\section{Mask error factor of a dense alternating grating}

The mask error factor $M$ of a grating is the change of the printed space $s$ per unit change of the mask space $w$, taken at fixed exposure dose $D$:
\begin{equation}
M=\left(\frac{\partial s}{\partial w}\right)_{D}.
\label{eq:def}
\end{equation}
Both widths are at wafer scale: a length on the mask is divided by the reduction ratio of the projection lens before it enters a formula. The first calculation of $M$ in this section is \emph{wrong}. It renormalises the dose after the mask error and so arrives at $M=0$ for an alternating phase-shifting grating. The image from which it starts is correct and serves the mended derivation as well.

\subsection{The model and its two-beam image}

The mask is an infinite grating of clear spaces of width $w$, centred at $x=jp$ with integer $j$ and separated by opaque lines, with $0<w<p$. It is treated as a thin screen in scalar theory. Its amplitude transmission $t(x)$ is $(-1)^j$ in space $j$ and zero on the lines, so the period of $t$ is $2p$. A mask error changes every space by the same amount $\delta w$ and leaves the centres and the phases as they are.

Write $t(x)=\sum_n c_n e^{i\pi nx/p}$. One period contains a space of each sign, and for $n\neq0$
\begin{equation}
c_n=\frac{1}{2p}\int_{-p/2}^{3p/2}t(x)\,e^{-i\pi nx/p}\,dx
=\frac{1-(-1)^n}{\pi n}\,\sin\frac{\pi nw}{2p}.
\label{eq:cn}
\end{equation}
The two spaces cancel in $c_0$ and in every other even order, whatever the value of $w$. The first orders have $c_{1}=c_{-1}=(2/\pi)\sin(\pi w/2p)$.

The lens is taken to be in focus and free of aberrations, with unit transmission inside a pupil of numerical aperture $\mathrm{NA}$. The source, of wavelength $\lambda$, is a disc of mutually incoherent points whose direction sines at wafer scale reach $\sigma\,\mathrm{NA}$, with $\sigma<1$. Order $n$ is displaced from its source point by $n\lambda/2p$ in direction sine. For every source point both first orders pass the pupil, and the third and higher orders miss it, if
\begin{equation}
\frac{\lambda}{2p}<(1-\sigma)\,\mathrm{NA},
\qquad
\frac{3\lambda}{2p}>(1+\sigma)\,\mathrm{NA}.
\label{eq:window}
\end{equation}
Under these conditions each source point produces the field $2c_1\cos(\pi x/p)$, multiplied by a phase factor of unit modulus that comes from the tilt of the illumination. All source points therefore give the same intensity. In units of the intensity behind a fully clear mask it is
\begin{equation}
I(x;w)=\frac{16}{\pi^2}\,\sin^2\frac{\pi w}{2p}\,\cos^2\frac{\pi x}{p}.
\label{eq:image}
\end{equation}

The dose $D$ is the energy per unit area delivered behind a fully clear mask, so the local exposure is $D\,I(x;w)$. The resist is a positive threshold resist: it clears where the exposure exceeds a fixed value $E_{\mathrm{th}}$. The space printed around $x=0$ has its edges at $x=\pm s/2$, with $0<s<p$. It is convenient to use the angles
\begin{equation}
u=\frac{\pi w}{2p},\qquad v=\frac{\pi s}{2p},
\label{eq:angles}
\end{equation}
both of which lie between $0$ and $\pi/2$. A subscript $0$ marks nominal values.

The setting is i-line exposure at $\lambda=365$~nm, with pitch $p=500$~nm, mask space $w_0=200$~nm and printed space $s_0=250$~nm. For the model lens we assume $\mathrm{NA}=0.6$ and $\sigma=0.3$. The two conditions \eqref{eq:window} then read $0.365<0.420$ and $1.095>0.780$, and both are met. The nominal image has the peak $I(0;w_0)=0.560$. The nominal dose $D_0$ is the one that prints $s_0$, which fixes
\begin{equation}
\frac{E_{\mathrm{th}}}{D_0}=I(s_0/2;w_0)=\frac{16}{\pi^2}\sin^2u_0\,\cos^2v_0=0.280.
\label{eq:nominal}
\end{equation}

\subsection{The wrong attempt}

The attempt argues that the dose is a free setting, so that each image may be scaled to unit peak and the threshold quoted as a fraction of that peak.

\emph{Step 1.} For the nominal mask the scaled image is
\begin{equation}
J_0(x)=\frac{I(x;w_0)}{I(0;w_0)}=\cos^2\frac{\pi x}{p}.
\label{eq:step1}
\end{equation}
The space $s_0$ prints when the threshold lies at the fraction $\tau=\cos^2v_0$ of the peak. In the setting $s_0=p/2$, so $\tau=1/2$.

\emph{Step 2.} The mask spaces change to $w=w_0+\delta w$. The new image is scaled to unit peak in the same way and compared with the same threshold $\tau$:
\begin{equation}
J(x)=\frac{I(x;w)}{I(0;w)}=\cos^2\frac{\pi x}{p},
\qquad J(s/2)=\tau
\qquad\text{(wrong)}.
\label{eq:step2}
\end{equation}

\emph{Step 3.} The edge condition is now $\cos^2v=\cos^2v_0$. Since the cosine is monotonic between $0$ and $\pi/2$, it follows that
\begin{equation}
s=s_0,\qquad M=0
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The attempt concludes that the pitch and the threshold set the printed space, and that equal errors in the mask spaces do not reach the wafer.

\subsection{The symptom}

Nothing in the three steps restricts the size of $\delta w$. Equation~\eqref{eq:wrong} thus claims that a space of 250~nm prints however narrow the mask space is made, even in the limit $w\to0$, where the mask is opaque. By Eq.~\eqref{eq:image}, however, the largest exposure anywhere on the wafer is $D_0(16/\pi^2)\sin^2u$, and this tends to zero with $w$. Comparison with Eq.~\eqref{eq:nominal} shows that it has fallen to the threshold at the width $w_c$ given by
\begin{equation}
\sin\frac{\pi w_c}{2p}=\sin u_0\,\cos v_0 .
\label{eq:wc}
\end{equation}
In the setting $w_c=136$~nm. For any narrower mask space no point of the resist clears, while the attempt still reports the full nominal space. A printed width that survives the closing of the mask shows that the amount of transmitted light has dropped out of the calculation.

The contradiction is present for small errors too. At the nominal edge the exposure relative to the threshold is
\begin{equation}
\frac{D_0\,I(s_0/2;w)}{E_{\mathrm{th}}}=\frac{\sin^2u}{\sin^2u_0},
\label{eq:edge}
\end{equation}
which increases strictly with $w$. For $\delta w=+10$~nm the ratio is 1.087. The point $x=s_0/2$ then lies above the threshold, inside the cleared region, and cannot be its edge.

\subsection{The faulty line}

The fault is in Eq.~\eqref{eq:step2}. Step 1 is legitimate, because it divides the exposure and the threshold by the same constant $D_0I(0;w_0)$. Step 2 divides the exposure by a different number, $D_0I(0;w)$, and keeps the threshold $\tau$ that was scaled with the old one. With a common divisor the line reads
\begin{equation}
J(x)=\frac{I(x;w)}{I(0;w_0)}=\frac{\sin^2u}{\sin^2u_0}\,\cos^2\frac{\pi x}{p},
\qquad J(s/2)=\tau .
\label{eq:mendedline}
\end{equation}

Dropping the prefactor in Eq.~\eqref{eq:mendedline} is the same as exposing the faulty mask with the new dose
\begin{equation}
D'=D_0\,\frac{I(0;w_0)}{I(0;w)}=D_0\,\frac{\sin^2u_0}{\sin^2u}.
\label{eq:hidden}
\end{equation}
The attempt has therefore differentiated $s$ along a path on which the dose follows the mask, whereas the definition \eqref{eq:def} holds the dose fixed.

The slip removes the whole effect because the image \eqref{eq:image} is a product of a function of $w$ and a function of $x$. The mask error changes the brightness of the fringes and leaves their shape alone, so that $D'I(x;w)=D_0I(x;w_0)$ at every $x$. Scaling each image to unit mean gives the same wrong answer, since the mean of Eq.~\eqref{eq:image} over a pitch is half its peak for every $w$.

\subsection{The mended derivation}

Keep the intensity in clear-mask units, which do not depend on $w$, and keep the dose as an explicit variable. The edge condition $D\,I(s/2;w)=E_{\mathrm{th}}$ is
\begin{equation}
D\,\frac{16}{\pi^2}\,\sin^2u\,\cos^2v=E_{\mathrm{th}}.
\label{eq:threshold}
\end{equation}
Take the logarithm and differentiate at fixed $E_{\mathrm{th}}$:
\begin{equation}
d\ln D+2\cot u\,du-2\tan v\,dv=0 .
\label{eq:logdiff}
\end{equation}
Substituting $du=(\pi/2p)\,dw$ and $dv=(\pi/2p)\,ds$ and solving for $ds$ gives
\begin{equation}
ds=\cot u\,\cot v\;dw+\frac{p}{\pi}\,\cot v\;d\ln D .
\label{eq:total}
\end{equation}
At fixed dose the second term vanishes, and the mask error factor is
\begin{equation}
\boxed{\,M=\cot\frac{\pi s}{2p}\,\cot\frac{\pi w}{2p}\,}
\label{eq:mef}
\end{equation}
This holds for the thin scalar mask with equal errors in all spaces, the ideal lens in focus, the conditions \eqref{eq:window} and a fixed threshold. Within those conditions it does not depend on $\lambda$, $\mathrm{NA}$ or $\sigma$.

Equation~\eqref{eq:total} also reproduces the wrong answer. The dose \eqref{eq:hidden} varies with the mask as
\begin{equation}
d\ln D'=-\frac{\pi}{p}\,\cot u\;dw ,
\label{eq:hiddendiff}
\end{equation}
and with this variation the second term of Eq.~\eqref{eq:total} becomes $-\cot u\cot v\,dw$, which cancels the first. The zero of the attempt is the sum of the mask error effect and an opposite dose correction.

The two cotangents in Eq.~\eqref{eq:mef} have separate origins. The mask error raises the logarithm of the intensity at the rate $\partial\ln I/\partial w=(\pi/p)\cot u$. The logarithm falls across the edge with the slope $|\partial\ln I/\partial x|=(2\pi/p)\tan v$. Each edge moves by the ratio of these two rates per unit mask error, and the two edges together give $M$. Both rates are positive and finite for $0<w<p$ and $0<s<p$, so $M$ does not vanish anywhere in that range.

To compare $M$ with unity, write
\begin{equation}
M-1=\frac{\cos(u+v)}{\sin u\,\sin v}.
\label{eq:unity}
\end{equation}
Hence $M=1$ when $s+w=p$, and in particular for $s=w=p/2$. Mask errors are magnified when $s+w<p$ and reduced when $s+w>p$.

For a finite error, divide Eq.~\eqref{eq:threshold} by its nominal form and solve for the printed space:
\begin{equation}
s=\frac{2p}{\pi}\arccos\left(\sqrt{\frac{D_0}{D}}\;\frac{\sin u_0\,\cos v_0}{\sin u}\right).
\label{eq:finite}
\end{equation}
At $D=D_0$ this applies for $w_c\le w<p$ and gives $s=0$ at $w=w_c$. The printed space now closes as the mask darkens, and the symptom is gone. Differentiating Eq.~\eqref{eq:mef} once more, with $dv/du=M$, gives the curvature
\begin{equation}
\left(\frac{\partial^2s}{\partial w^2}\right)_{D}
=-\frac{\pi}{2p}\,\cot v\left(\frac{1}{\sin^2u}+\frac{\cot^2u}{\sin^2v}\right).
\label{eq:curv}
\end{equation}
It is negative, so the printed space lies below the linear estimate $s_0+M\,\delta w$ for either sign of the error. Narrowing the mask spaces takes more from the printed space than an equal widening adds.

The printed space falls ever more steeply as the mask space narrows, and it closes at $w_c=136$~nm, where the attempt still reports 250~nm. The figure shows this by plotting Eq.~\eqref{eq:finite} against $w$ at the nominal dose, with $p=500$~nm and with $s=0$ below $w_c$. The linear estimate touches the curve at $w_0=200$~nm and lies above it on both sides, while the horizontal line of the attempt agrees with it only at $w_0$.

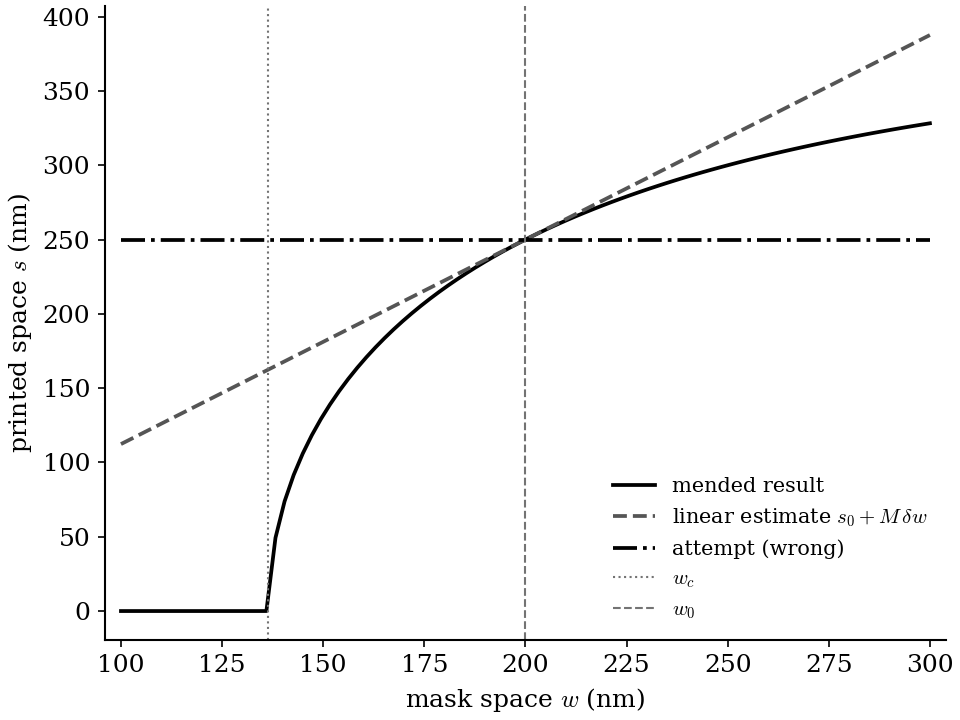

\subsection{The size of the error}

In the setting $\cot v_0=1$, because $s_0=p/2$, and the mask error factor is
\begin{equation}
M=\cot u_0=1.38
\label{eq:value}
\end{equation}
in place of zero. It exceeds unity, in agreement with Eq.~\eqref{eq:unity}, since $s_0+w_0=450$~nm is less than the pitch. To first order a mask error of $+10$~nm widens the printed space by 13.8~nm. The attempt hides this behind a change $d\ln D'=-0.0865$, which, multiplied by the dose sensitivity $(p/\pi)\cot v_0=159$~nm, takes the same 13.8~nm away again.

The table compares the attempt with the linear estimate and with Eq.~\eqref{eq:finite} at the nominal dose. Its last column is the dose change \eqref{eq:hidden} that the attempt makes without stating it.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\delta w$ (nm) & \multicolumn{3}{c}{printed space $s$ (nm)} & $D'/D_0-1$ (\%) \\
 & attempt (wrong) & linear & Eq.~\eqref{eq:finite} & \\
\hline
$-20$ & 250.0 & 222.5 & 217.4 & $+20.3$ \\
$-10$ & 250.0 & 236.2 & 235.1 & $+9.4$ \\
$+10$ & 250.0 & 263.8 & 262.8 & $-8.0$ \\
$+20$ & 250.0 & 277.5 & 273.9 & $-15.0$ \\
\hline
\end{tabular}
\end{center}

For $\delta w=-10$~nm the attempt overstates the printed space by 14.9~nm, and for $\delta w=+10$~nm it understates it by 12.8~nm. In both cases it misses by more than the mask error itself.

The dose \eqref{eq:hidden} does restore the nominal space for one value of $w$, but it cannot do so for two values in the same exposure. Take two gratings on one mask, each treated as infinite, with errors of $+10$~nm and $-10$~nm. At the nominal dose their printed spaces differ by 27.7~nm, where the attempt predicts no difference. If the dose is lowered to bring the wider one back to 250~nm, Eq.~\eqref{eq:finite} gives 219.7~nm for the narrower one.

Finally, assume a tolerance of $\pm15$~nm on the printed space at the nominal dose. The attempt places no limit on the mask. The mended edge condition, $\sin u=\sin u_0\cos v_0/\cos v$, evaluated at the two ends of the tolerance, confines the mask space to the range from 189.9~nm to 211.9~nm. The allowed mask error in this model thus runs from $-10.1$~nm to $+11.9$~nm at wafer scale.